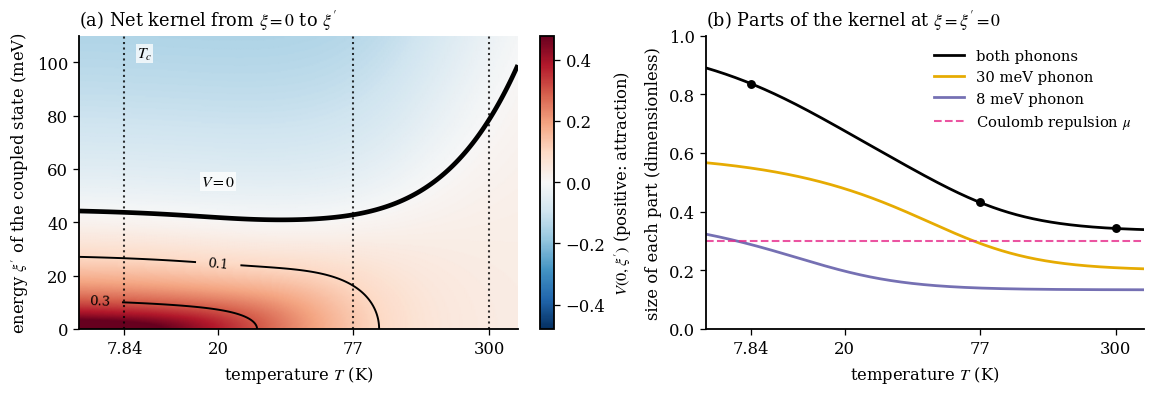

Follow one pair of electrons in a model metal as the lattice warms. The pair starts at the Fermi level, $\xi=0$, and can scatter to a pair state at energy $\xi'$. Two phonon modes, with couplings $\lambda=0.4$ (8 meV) and $0.6$ (30 meV), attract; a constant Coulomb term $\mu=0.3$ repels. The kernel $V$ is that of superconducting density functional theory in the Lüders–Marques form.

**1. The pair scatters within the Fermi level, $\xi'=0$. In (a), the contour marked 0.1 comes down to the temperature axis. Where is the same event in (b)?**

Along the floor of (a), $V$ is the black curve of (b) minus the dashed line. The contour therefore lands where the black curve has height $0.3+0.1=0.4$. Drop a vertical from that point: both panels give the same temperature, a little to the right of the 77 K mark.

**2. Now hold the metal at $T_c$ and send the pair up the left dotted line in (a). Which phonon keeps the kernel attractive just below the thick line?**

When $k_BT$ is small compared with $\Omega$ and $\xi'$, a phonon of energy $\Omega$ contributes about $\lambda\Omega/(\Omega+\xi')$. The crossing lies near 44 meV, so the two parts there are

$$\frac{0.4\times8}{8+44}\approx0.06,\qquad \frac{0.6\times30}{30+44}\approx0.24 .$$

Their sum balances $\mu$. The soft mode supplies about a third of the attraction at the Fermi level, but only a fifth here. The crossing also lies above both phonon energies: attraction has a slow tail, and its border is set by where that tail meets $\mu$.

**3. Return the pair to $\xi'=0$ and heat the metal. The black curve in (b) levels off above the dashed line. Would still more heat make them cross?**

No. At the Fermi level each phonon contributes

$$16\lambda (k_BT)^4\sum_{\omega,\omega'}\frac{1}{\omega^2\omega'^2}\,\frac{\Omega^2}{\Omega^2+(\omega-\omega')^2},$$

where $\omega,\omega'$ are fermionic Matsubara frequencies, in energy units, spaced by $2\pi k_BT$. In the cold limit the last factor is close to 1 for all the terms that matter, and the double sum gives $\lambda$. In the hot limit the spacing far exceeds $\Omega$, so only $\omega=\omega'$ survives: the phonon acts as a static field. Since $\sum_\omega\omega^{-4}=1/[48(k_BT)^4]$, what remains is $16\lambda/48=\lambda/3$, whatever the phonon energy.

The couplings add to 1, so the black curve tends to $1/3$, just above $\mu$. With $\mu$ larger than $1/3$, the two would have crossed.

**4. On the hot side of (a) the thick line climbs, so at 300 K the pair finds attraction over a wider energy range than at $T_c$. Why does it still not condense?**

In the hot limit $\Omega$ drops out of the kernel's shape as well, leaving $\xi'/2k_BT$ as the only energy variable. The attractive range then stretches with temperature. But the gap equation counts states in that same thermal unit: with $y=\xi'/2k_BT$, its weight is $(\tanh y/y)\,dy$, which never exceeds $dy$.

Read the thick line's height on the 300 K dotted line and divide by $2k_BT\approx52$ meV. The result is about 1.5. The kernel in this window is at most its Fermi-level value, about 0.04 from (b). For a pair amplitude that is largest at the Fermi level, the whole window contributes at most

$$0.04\times1.5=0.06,$$

while self-consistency at the Fermi level demands $1+Z$, with a positive phonon renormalisation $Z$.

The blue region can help if the amplitude changes sign there, since repulsion between opposite signs favours pairing. Even that cannot close the gap. Removing the Coulomb term altogether can only raise the largest eigenvalue of the pairing problem, and for total coupling 1 that eigenvalue is then about 0.35 in the hot limit. Condensation needs 1.